When two charged particles exchange two hard photons, a nonrelativistic theory such as NRQED can represent the effect only as a potential at zero separation. For two distinct pointlike Dirac fermions with masses $m_1$, $m_2$ and charges $z_1$, $z_2$, it reads, in atomic units,

$$V(\mathbf r)=-\frac{\alpha}{m_1m_2}\,\bigl(d_s+d_v\,\boldsymbol\sigma_1\!\cdot\boldsymbol\sigma_2\bigr)\,\delta^3(\mathbf r),$$

so a positive coefficient means attraction. Is this contact force attractive or repulsive? The one-loop coefficients, with the divergence of $d_s$ removed in the $\overline{\mathrm{MS}}$ scheme at a momentum scale $\mu$, answer with a map.

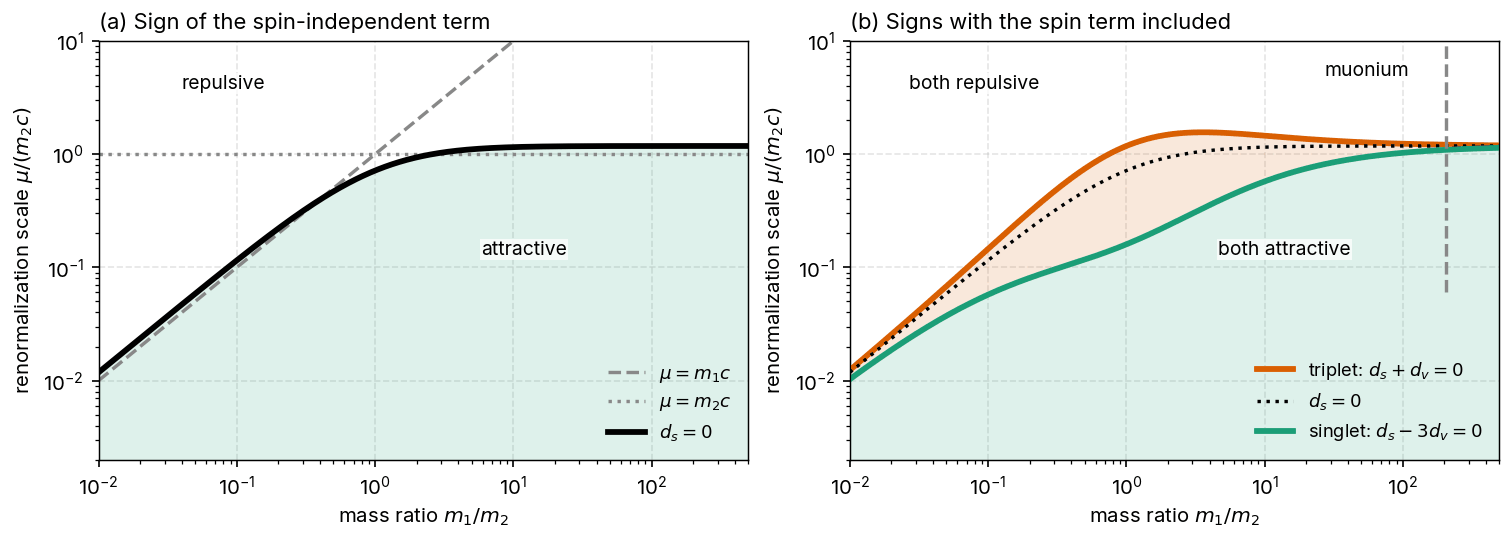

**A sign needs a scale.** Start in panel (a) at any mass ratio and move straight up. The masses and charges stay fixed, yet the force passes from attractive to repulsive at the black curve. The reason is that $d_s$ contains $\mu$ only through a logarithm. If $\mu_s$ denotes the height of the black curve, then

$$d_s=2Z^2\alpha^2\ln\frac{\mu_s}{\mu},\qquad Z=|z_1z_2|.$$

On a logarithmic axis, the vertical distance from a point to the curve therefore gives the size of $d_s$, and the side on which the point lies gives its sign. Take equal masses and $\mu=m_2c$, the point where the two grey lines cross. The black curve passes below it, at about 0.7, so $d_s\approx 2Z^2\alpha^2\ln 0.7\approx-0.7\,Z^2\alpha^2$, a repulsion.

**The lighter particle sets the scale.** Now follow the black curve sideways. On the left it runs parallel to the line $\mu=m_1c$; on the right it levels off beside $\mu=m_2c$. In each case it keeps to the smaller mass. As the loop momentum grows, the nonrelativistic description fails first for the lighter particle, and that is where the logarithm of the low-energy theory has to be matched to the relativistic one. Making an already heavy partner heavier still hardly moves the boundary, although the potential itself fades through the prefactor $1/(m_1m_2)$.

**Spin splits the boundary.** Panel (b) adds $d_v$. Since $\boldsymbol\sigma_1\!\cdot\boldsymbol\sigma_2$ is $+1$ in the triplet and $-3$ in the singlet, the two spin states have coefficients $d_s+d_v$ and $d_s-3d_v$, and each changes sign at its own scale, $\mu_T$ (orange) or $\mu_S$ (green). In the orange band between them, the contact force attracts in the triplet and repels in the singlet. The dotted curve, carried over from panel (a), always lies one quarter of the way down from the orange curve to the green one, measured on the logarithmic axis. That is the 1:3 ratio of the spin eigenvalues, drawn as a distance.

The full height of the band measures the spin coefficient alone:

$$\ln\frac{\mu_T}{\mu_S}=\frac{2d_v}{Z^2\alpha^2}.$$

At $m_1/m_2=10$, the curves stand near 1.5 and 0.6, which gives $d_v\approx\tfrac12\ln(2.5)\,Z^2\alpha^2\approx0.46\,Z^2\alpha^2$. Repeat the reading at a mass ratio of 0.1: both curves have moved, but the ratio of their heights is the same, because exchanging the labels 1 and 2 cannot change $d_v$. The same reading at equal masses, where the band is tallest, gives the largest value that $d_v$ can reach. (Equal masses here still mean distinct particles; a particle bound to its own antiparticle has annihilation terms as well.)

**What survives a change of convention.** Suppose that a different constant is subtracted along with the divergence of $d_s$. All three curves then slide up or down by the same logarithmic distance. The small offset of the black curve from the grey lines at the two ends of panel (a) is of this kind: it belongs to $\overline{\mathrm{MS}}$. The height of the orange band does not change, since $d_v$ has no divergence at this order and needs no subtraction. The map thus separates two sorts of information. Where a point lies relative to a boundary depends on scale and scheme; how far apart the two spin boundaries lie does not.

**Muonium shows both sorts at once.** Follow the dashed vertical line in panel (b), which marks a positive muon bound to an electron. At $\mu=m_ec$, with the electron as particle 2, the point lies just below all three curves, and both spin states feel an attraction. Double $\mu$, and both feel a repulsion. The atom's energy levels cannot depend on this choice: the low-energy recoil contribution, computed in the same scheme and at the same $\mu$, changes by the opposite amount. The contact shift from $d_s$ is therefore only one part of a sum and has no measurable value by itself.

The narrow gap between orange and green on that line is different. It corresponds to $d_v=0.052\,\alpha^2$, which lowers the triplet and raises the singlet. As the triplet is the upper hyperfine level, the splitting shrinks, by 0.80 MHz out of a leading-order 4454 MHz. This is one correction among several, and those from the anomalous magnetic moments are larger, but its value is the same at every height on the dashed line.